# The tunnelling rate through the crossover temperature

The parabolic-barrier rate diverges at the crossover temperature $T_0$, where two Matsubara modes lose their restoring force together. The first attempt made below to remove the divergence is **wrong**: it treats the two modes as independent anharmonic oscillators. It yields a finite rate, but one that fails to join the instanton rate below $T_0$. The mended derivation treats the two modes as the amplitude and the phase of a single orbit.

## Premises and the divergence

A particle of mass $m$ moves along one coordinate $q$ without friction. It is in thermal equilibrium in a reactant well with partition function $Z_r$, at inverse temperature $\beta=1/k_BT$. Energies are measured from the bottom of the well. The barrier is smooth and symmetric about its top at $q=0$,

$$V(q)=V_b-\tfrac12 m\omega_b^2q^2+g\,q^4+\dots,\qquad g>0. \tag{1}$$

We assume that the length $\ell=(m\omega_b^2/g)^{1/2}$ also sets the size of the higher terms, that $V_b$ is of order $m\omega_b^2\ell^2$, and that $V_b\gg\hbar\omega_b$. We also assume that energies near the top dominate the rate at temperatures near $T_0$.

Paths are periodic in imaginary time $\tau$ with period $\hbar\beta$. They carry the weight $e^{-S/\hbar}$, where $S=\int_0^{\hbar\beta}[\tfrac12m\dot q^2+V(q)]\,d\tau$. Expand them as

$$q(\tau)=q_0+\sqrt2\sum_{n\ge1}\left(a_n\cos\nu_n\tau+b_n\sin\nu_n\tau\right),\qquad \nu_n=\frac{2\pi n}{\hbar\beta}. \tag{2}$$

To second order about the barrier top the action is

$$\frac S\hbar=\beta V_b+\frac{\beta m}{2}\Big[-\omega_b^2q_0^2+\sum_{n\ge1}\lambda_n\,(a_n^2+b_n^2)\Big],\qquad \lambda_n=\nu_n^2-\omega_b^2. \tag{3}$$

We use the imaginary-free-energy prescription for the rate. The integral over the unstable mode $q_0$ is rotated into the complex plane and supplies a factor that is smooth in $\beta$, and the other modes are integrated along their real axes. The normalisation is the one that gives transition-state theory at high temperature. While all $\lambda_n$ are positive, each of $a_n$ and $b_n$ contributes a factor $\nu_n/\sqrt{\lambda_n}$, and Euler's product for the sine gives the parabolic rate

$$k_{\rm pb}=\frac{e^{-\beta V_b}}{2\pi\hbar\beta Z_r}\prod_{n\ge1}\frac{\nu_n^2}{\lambda_n}=\frac{\omega_b\,e^{-\beta V_b}}{4\pi Z_r\sin(\pi\beta/\beta_0)},\qquad \beta_0=\frac1{k_BT_0}=\frac{2\pi}{\hbar\omega_b}. \tag{4}$$

Measure the distance from the crossover by

$$\varepsilon=\frac{\beta_0-\beta}{\beta_0}=1-\frac{T_0}{T}, \tag{5}$$

which is positive above $T_0$. Then $\sin(\pi\beta/\beta_0)=\sin\pi\varepsilon$, and

$$\lambda_1=\omega_b^2\left[(1-\varepsilon)^{-2}-1\right]=2\omega_b^2\varepsilon+O(\varepsilon^2).$$

The two modes $a\equiv a_1$ and $b\equiv b_1$ become soft at $T_0$. Each contributes $\lambda_1^{-1/2}$, so that (4) diverges as $1/\varepsilon$. The other modes remain stiff. A finite rate follows if the Gaussian integral over $a$ and $b$ is replaced by one that includes the quartic term of (1).

## The wrong attempt

Take the cosine mode by itself, $q=\sqrt2\,a\cos\nu_1\tau$. The mean of $\cos^4$ over a period is $3/8$, so the mean of $q^4$ is $\tfrac32a^4$, and this mode adds $\beta[\tfrac12m\lambda_1a^2+\tfrac32ga^4]$ to $S/\hbar$. The sine mode by itself adds the same expression with $b$ in place of $a$. The attempt now argues that the two modes are orthogonal, hence independent, and adds their actions:

$$\frac{\Delta S_{\rm w}}{\hbar}=\beta\left[\tfrac12m\lambda_1(a^2+b^2)+\tfrac32g\,(a^4+b^4)\right]\qquad\text{(wrong)}. \tag{6}$$

Here $\Delta S$ is the action in excess of $\hbar\beta V_b$, and the subscript w marks the quantities of the wrong attempt.

Near $T_0$ put $\beta=\beta_0$ and $\lambda_1=2\omega_b^2\varepsilon$ in this expression, and define

$$(u,v)=\left(\tfrac32\beta_0g\right)^{1/4}(a,b),\qquad \kappa=m\omega_b^2\sqrt{\frac{\beta_0}{6g}},\qquad z=\kappa\varepsilon. \tag{7}$$

By the premises, $\kappa^2$ is of order $\beta_0V_b$ and is large. The *crossover window* will mean the limit of large $\kappa$ at fixed $z$. In these variables the action (6) is $2z(u^2+v^2)+u^4+v^4$, and the integral over the soft modes factorises:

$$I_{\rm w}(z)=\frac1\pi\left[\int_{-\infty}^{\infty}e^{-2zu^2-u^4}\,du\right]^2\qquad\text{(wrong)}. \tag{8}$$

Without the quartic terms this integral is $1/(2z)$, and that value is already contained in (4). The parabolic rate is therefore multiplied by $2zI_{\rm w}(z)$:

$$k_{\rm w}=C\,\frac{\pi\varepsilon}{\sin\pi\varepsilon}\,I_{\rm w}(z)\qquad\text{(wrong)},\qquad\qquad C\equiv\frac{\kappa\,\omega_b\,e^{-\beta V_b}}{2\pi^2Z_r}. \tag{9}$$

In the window the factor $\pi\varepsilon/\sin\pi\varepsilon$ is $1+O(\kappa^{-2})$. Since $\int_{-\infty}^\infty e^{-u^4}du=\tfrac12\Gamma(\tfrac14)$, the attempt predicts at the crossover

$$k_{\rm w}(T_0)=\frac{\Gamma(1/4)^2}{4\pi}\,C\qquad\text{(wrong)}, \tag{10}$$

where the coefficient of $C$ is 1.046.

This answer passes two checks. It is finite and smooth at $T_0$. It also returns to the parabolic rate on the warm side: for large positive $z$ the Gaussian averages are $\langle u^2\rangle=1/(4z)$ and $\langle u^4\rangle=3/(16z^2)$, so that

$$2zI_{\rm w}(z)=1-\frac{3}{8z^2}+\dots\to1.$$

Neither check tests the form of the quartic term, since any positive quartic form in $u$ and $v$ makes the integral finite at $z=0$ and drops out as $z\to\infty$.

## The symptom

A formula for the window must also join the instanton rate on the cold side. The instanton is the periodic solution of $m\ddot q=V'(q)$, the motion in the inverted potential, whose period is $\hbar\beta$. For an energy $E$ below the top, define the abbreviated action of a round trip between the turning points $q_\pm$,

$$W(E)=2\int_{q_-}^{q_+}\sqrt{2m\,[V(q)-E]}\;dq .$$

The period of this orbit is $-W'(E)$. With $E_\beta$ fixed by $-W'(E_\beta)=\hbar\beta$, the plain instanton rate is

$$k_{\rm inst}=\frac{e^{-S_{\rm inst}/\hbar}}{Z_r\sqrt{2\pi\hbar\,W''(E_\beta)}},\qquad S_{\rm inst}=\hbar\beta E_\beta+W(E_\beta). \tag{11}$$

Just below $T_0$ the orbit is small. Insert $q=A\cos\nu\tau$ into $m\ddot q=-m\omega_b^2q+4gq^3$ and use $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$. The terms in the first harmonic give $\nu^2=\omega_b^2-3gA^2/m$. To the same order the depth of the orbit below the top is $x\equiv V_b-E=\tfrac12m\omega_b^2A^2$, so the period is

$$-W'(E)=\hbar\beta_0\left[1+\frac{3g\,x}{m^2\omega_b^4}+\dots\right].$$

One more derivative, compared with (7), expresses $\kappa$ through the action:

$$W''(V_b)=\frac{3\hbar\beta_0\,g}{m^2\omega_b^4},\qquad \kappa=\beta_0\sqrt{\frac{\hbar}{2W''(V_b)}}. \tag{12}$$

Because $W(V_b)=0$, the expansion about the top is $W=\hbar\beta_0x+\tfrac12W''(V_b)\,x^2+\dots$. In terms of the scaled depth $s=\beta_0x/(2\kappa)$,

$$\beta E+\frac{W(E)}{\hbar}=\beta V_b+2zs+s^2+O(1/\kappa). \tag{13}$$

For $z<0$ this is stationary at $s=-z$, which gives $S_{\rm inst}/\hbar=\beta V_b-z^2$. By (12) the prefactor in (11) is $\kappa\omega_b/(2\pi^{3/2}Z_r)$. In the window, therefore,

$$k_{\rm inst}=\sqrt\pi\,C\,e^{z^2}. \tag{14}$$

Now evaluate the wrong formula for large negative $z$, taking $\kappa$ large first. The integrand in (8) is $e^{z^2}\exp[-(u^2-|z|)^2]$. It has two peaks, at $u=\pm|z|^{1/2}$, each with the Gaussian area $e^{z^2}\sqrt{\pi/(4|z|)}$. Hence

$$I_{\rm w}\simeq\frac{e^{2z^2}}{|z|},\qquad \frac{k_{\rm w}}{k_{\rm inst}}\simeq\frac{e^{z^2}}{\sqrt\pi\,|z|}\qquad(z\to-\infty). \tag{15}$$

The ratio should tend to one, and it grows without bound. The discrepancy lies in the exponent. The attempt lowers the action below $\hbar\beta V_b$ by $2\hbar z^2$, whereas the solution of the equation of motion lowers it by $\hbar z^2$. Each of the two modes has been credited with the full gain of the one instanton.

## The faulty line

The stationary points locate the fault. For $z<0$ the action (6) has four isolated minima, at $u^2=v^2=-z$. But the true action is unchanged by a shift $\tau\to\tau+\tau_0$ of the time origin, and such a shift rotates the point $(a,b)$ through the angle $\nu_1\tau_0$. A minimum away from the origin must therefore belong to a whole circle of minima.

To see how (6) breaks this symmetry, write $u=\sqrt s\cos\phi$ and $v=\sqrt s\sin\phi$. The quadratic term is $2zs$, independent of $\phi$, but

$$u^4+v^4=s^2\,\frac{3+\cos4\phi}{4}.$$

The same path is assigned the quartic action $s^2$ at $\phi=0$ and $s^2/2$ when it is shifted by an eighth of a period.

**The faulty line is (6).** Orthogonality makes the period average of $\cos\nu_1\tau\,\sin\nu_1\tau$ vanish, and this decouples the modes in the quadratic action (3). The fourth power of the path, however, contains $\cos^2\nu_1\tau\,\sin^2\nu_1\tau$, whose average is $1/8$. For $q=\sqrt2\,(a\cos\nu_1\tau+b\sin\nu_1\tau)$ the terms odd in $a$ or $b$ average to zero, and

$$\overline{q^4}=4\left[\tfrac38a^4+6\cdot\tfrac18\,a^2b^2+\tfrac38b^4\right]=\tfrac32\,(a^2+b^2)^2, \tag{16}$$

where the bar denotes the average over a period. Equation (6) lacks the term $3\beta g\,a^2b^2$. In the scaled variables this is $2u^2v^2$, which is of the same order as the terms that were kept.

## The mended derivation

### Amplitude and phase

With (16) the action of the soft modes is

$$\frac{\Delta S}{\hbar}=2z\,(u^2+v^2)+(u^2+v^2)^2=2zs+s^2,\qquad s=u^2+v^2. \tag{17}$$

The soft part of the path is $A\cos(\nu_1\tau-\phi)$, with $A^2=2(a^2+b^2)$. The action depends on the amplitude and is independent of the phase. By (7), $u^2+v^2$ equals $\beta_0x/(2\kappa)$ with $x=\tfrac12m\omega_b^2A^2$, so the variable $s$ here is the scaled depth of (13), and the two expressions for the action agree.

The terms left out of (17) can be ordered in powers of $\kappa$. Since $\beta_0m\omega_b^2\ell^2=6\kappa^2$, a stiff mode has a typical size $\ell/\kappa$, while a soft mode in the window has the size $\ell/\sqrt\kappa$. An anharmonic term with $j$ soft and $n$ stiff factors thus contributes to $S/\hbar$ in order $\kappa^{2-j/2-n}$.

- The term with four soft factors is of order one and has been kept.
- The term with three soft factors and one stiff factor is of order $\kappa^{-1/2}$. It is odd in the stiff mode, so it first affects the rate through its square, in order $1/\kappa$.
- The terms with two soft and two stiff factors, or with six soft factors, are of order $1/\kappa$.

The replacements $\beta\to\beta_0$ and $\lambda_1\to2\omega_b^2\varepsilon$ also change the soft action in order $1/\kappa$. Under the premise that energies near the top dominate the rate, equation (17) therefore gives the rate in the window with a relative error of order $1/\kappa$.

The measure is $du\,dv=\tfrac12\,ds\,d\phi$. The phase integral gives $2\pi$, and completing the square in the amplitude integral gives

$$I(z)=\frac1\pi\iint e^{-\Delta S/\hbar}\,du\,dv=\int_0^\infty e^{-2zs-s^2}\,ds=\frac{\sqrt\pi}{2}\,e^{z^2}\operatorname{erfc}z, \tag{18}$$

with $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-t^2}dt$. Multiplying the parabolic rate by $2zI(z)$ yields the uniform rate

$$\boxed{\;k=k_{\rm pb}\,\sqrt\pi\,\kappa\varepsilon\;e^{\kappa^2\varepsilon^2}\operatorname{erfc}(\kappa\varepsilon)=C\,\frac{\pi\varepsilon}{\sin\pi\varepsilon}\,I(\kappa\varepsilon)\;} \tag{19}$$

At $T_0$ the zero of the multiplier cancels the pole of $k_{\rm pb}$. Just below $T_0$ the multiplier and the closed form in (4) are both negative, and their product is positive.

### Consequences

**Above the crossover.** For large positive $z$,

$$2zI(z)=1-\frac1{2z^2}+\dots,$$

so (19) joins the parabolic rate. The correction differs from that of the wrong attempt by $2\langle u^2\rangle\langle v^2\rangle=1/(8z^2)$, the Gaussian average of the missing term.

**Below the crossover.** Dividing (19) by (14) gives, in the window,

$$\frac{k}{k_{\rm inst}}=\tfrac12\operatorname{erfc}z\qquad(z\le0). \tag{20}$$

This tends to one for large negative $z$, so the symptom is gone.

**At the crossover.** Here $k(T_0)=\tfrac12\sqrt\pi\,C$, and the plain instanton rate is twice too large. The instanton formula (14) is the integral (18) extended over all real $s$, although $s$ is a squared amplitude and cannot be negative. At $T_0$ the Gaussian is centred on $s=0$, and half of its area belongs to no path.

The scaled distance $z$ runs in the figure from $-2$, on the cold side, to the crossover at $0$, and the mended rate (19) and the wrong rate (9) are each divided by the instanton rate (14), in the window limit where these ratios depend on $z$ alone. On cooling, the mended ratio rises from $\tfrac12$ and levels off at one. The wrong ratio starts nearby, at 0.59, but passes through one and keeps growing, as (15) predicts.

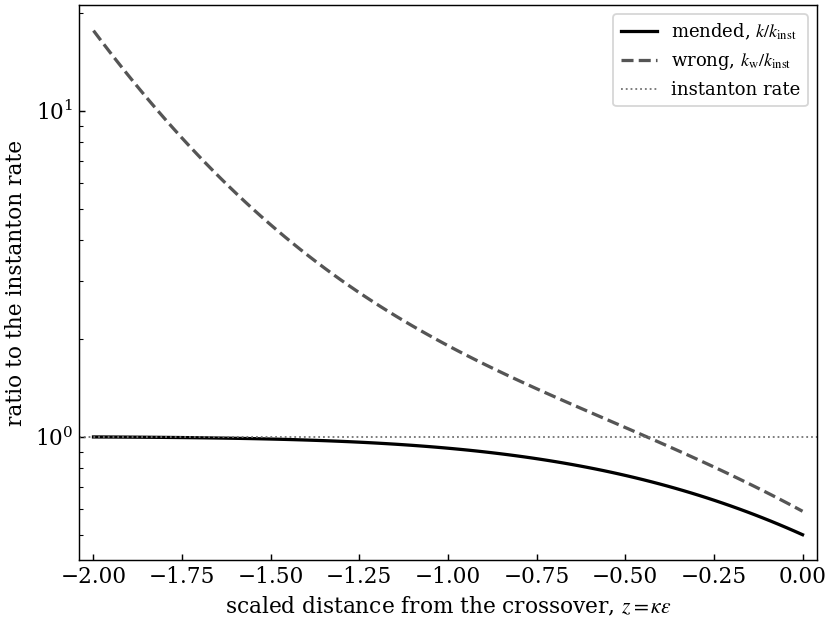

**Width of the region.** Both limiting forms are reached when $|z|$ is large, so the crossover occupies $|T-T_0|\lesssim T_0/\kappa$. Write $g=c\,m^2\omega_b^4/V_b$, where $c$ is a shape factor of order one by the premises. Then (7) gives

$$\frac{T_0}{\kappa}=T_0\sqrt{\frac{3c}{\pi}\,\frac{\hbar\omega_b}{V_b}}, \tag{21}$$

which is of order $T_0\sqrt{\hbar\omega_b/V_b}$.

### A check without Matsubara modes

The thermal average of the flux, with Kemble's semiclassical transmission probability for a smooth single barrier, is

$$k_E=\frac1{2\pi\hbar Z_r}\int_0^\infty\frac{e^{-\beta E}\,dE}{1+e^{W(E)/\hbar}}, \tag{22}$$

where $W$ is continued analytically to $E>V_b$. Write the transmission probability as $e^{-W/\hbar}/(1+e^{-W/\hbar})$. In the window $W/\hbar=2\kappa s+s^2+\dots$, so the factor $1/(1+e^{-W/\hbar})$ rises from zero to one over a range of $s$ of order $1/\kappa$. For large $\kappa$ it restricts the integral to $s>0$. With the exponent (13) and $|dE|=2\kappa\,ds/\beta_0$, equation (22) becomes

$$k_E\to C\int_0^\infty e^{-2zs-s^2}\,ds=C\,I(z),$$

in agreement with (19). This route does not use the symmetry of the barrier. In the window, equation (19) thus follows from (22) for a smooth one-dimensional barrier with a parabolic top and $W''(V_b)>0$, with $\kappa$ taken from (12), provided that the energies near the top dominate (22) and that the terms of $W/\hbar$ beyond the quadratic are of order $1/\kappa$ at depths $x\sim\kappa/\beta_0$, as in (13).

## The size of the error for hydrogen on a model surface

The ratio of the wrong rate to the mended one depends on $z$ alone:

$$\rho(z)=\frac{k_{\rm w}}{k}=\frac{I_{\rm w}(z)}{I(z)}.$$

It exceeds one at every $z$, because the omitted term $2u^2v^2$ is non-negative and its omission raises the integrand. For large positive $z$ it is $1+1/(8z^2)+\dots$, and for large negative $z$ it grows as in (15). At the crossover,

$$\rho(0)=\frac{\Gamma(1/4)^2}{2\pi^{3/2}}, \tag{23}$$

which equals 1.180, whatever the mass and the barrier parameters.

As a model of a hydrogen atom hopping between neighbouring sites on a metal, take a rigid surface, one hopping coordinate and the Eckart barrier

$$V(q)=\frac{V_b}{\cosh^2(q/L)}.$$

The mass is 1.008 amu. The height $V_b$ = 0.15 eV and the length $L$ = 0.06 nm are assumed parameters, so the numbers that follow are those of the model. The reactant well enters through $Z_r$, which cancels in the ratios below, since each compares two rates for the same system at the same temperature.

The expansion $\cosh^{-2}y=1-y^2+\tfrac23y^4-\dots$ gives $m\omega_b^2=2V_b/L^2$ and $g=2V_b/(3L^4)$. Hence $c=1/6$ and $\kappa^2=\beta_0V_b$. The action integral is

$$W(E)=2\hbar\beta_0V_b\left(1-\sqrt{E/V_b}\right),$$

so $W''(V_b)=\hbar\beta_0/(2V_b)$, and (12) gives the same $\kappa$. For the model, $\hbar\omega_b$ = 58.8 meV, $T_0$ = 109 K and $\kappa$ = 4.00. The width $T_0/\kappa$ is 27.1 K.

At a finite $\kappa$ the mended rate (19) departs from the semiclassical rate (22). To measure this departure, evaluate (22) without expanding $W$. The substitution $t=\kappa\,(1-\sqrt{E/V_b})$ turns it into

$$k_E=C\int_{-\infty}^{\kappa}\left(1-\frac t\kappa\right)\frac{\exp\left[(1-\varepsilon)(2\kappa t-t^2)\right]}{1+e^{2\kappa t}}\,dt. \tag{24}$$

The table compares (9), (19) and (24) at the temperatures $T=T_0/(1-z/\kappa)$.

| $z$ | $T$ (K) | $I$ | $I_{\rm w}$ | $k_{\rm w}/k$ | $k/k_E$ | $k_{\rm w}/k_E$ |
|---|---|---|---|---|---|---|
| $1$ | 145 | 0.379 | 0.399 | 1.05 | 1.00 | 1.05 |
| $1/2$ | 124 | 0.546 | 0.596 | 1.09 | 1.05 | 1.14 |
| $0$ | 109 | 0.886 | 1.05 | 1.18 | 1.16 | 1.36 |
| $-1/2$ | 96.5 | 1.73 | 2.43 | 1.40 | 1.41 | 1.98 |
| $-1$ | 86.9 | 4.44 | 9.16 | 2.06 | 2.06 | 4.25 |

The column $k_{\rm w}/k$ is the error of treating the modes as independent. The wrong rate exceeds the mended one by 5.3 per cent at 145 K, by 18 per cent at $T_0$, and by a factor of 2.06 at 86.9 K. In every row the wrong rate lies farther from $k_E$ than the mended rate does.

The column $k/k_E$ measures the departure of (19) from the semiclassical rate (22). At $T_0$, replacing the rounded step in (24) by a sharp one gives, to first order in $1/\kappa$,

$$k_E\simeq C\int_0^\infty\left(1-\frac t\kappa\right)e^{-t^2}dt=\frac{\sqrt\pi}{2}\,C\left(1-\frac1{\sqrt\pi\,\kappa}\right).$$

This predicts $k/k_E$ = 1.164, against 1.155 from the full integral. At the model's value of $\kappa$ this departure is comparable to the error of the faulty line at $T_0$ and in the colder rows. The two behave differently as the barrier becomes more semiclassical. Repeating the last row with $\kappa$ = 1000 gives $k/k_E$ = 1.003, while $k_{\rm w}/k_E$ = 2.07. The departure of (19) from (22) vanishes with $1/\kappa$, and that of (9) remains.

Because $\rho$ varies with temperature, the faulty line also changes the apparent activation energy $E_a=-d\ln k/d\beta$. Use $dz/d\beta=-\kappa/\beta_0$, and note that the logarithmic derivative of either soft-mode integral with respect to $z$ is $-2\langle u^2+v^2\rangle$, averaged with its own weight. At $z=0$ this average is $1/\sqrt\pi$ for (18) and $2\Gamma(\tfrac34)/\Gamma(\tfrac14)$ for (8). The shift at the crossover is therefore

$$E_{a,\rm w}-E_a=-2\kappa\,k_BT_0\left[\frac{2\,\Gamma(3/4)}{\Gamma(1/4)}-\frac1{\sqrt\pi}\right]. \tag{25}$$

For hydrogen on the model surface, the wrong attempt puts the apparent activation energy at $T_0$ below that of the mended rate by 8.4 meV.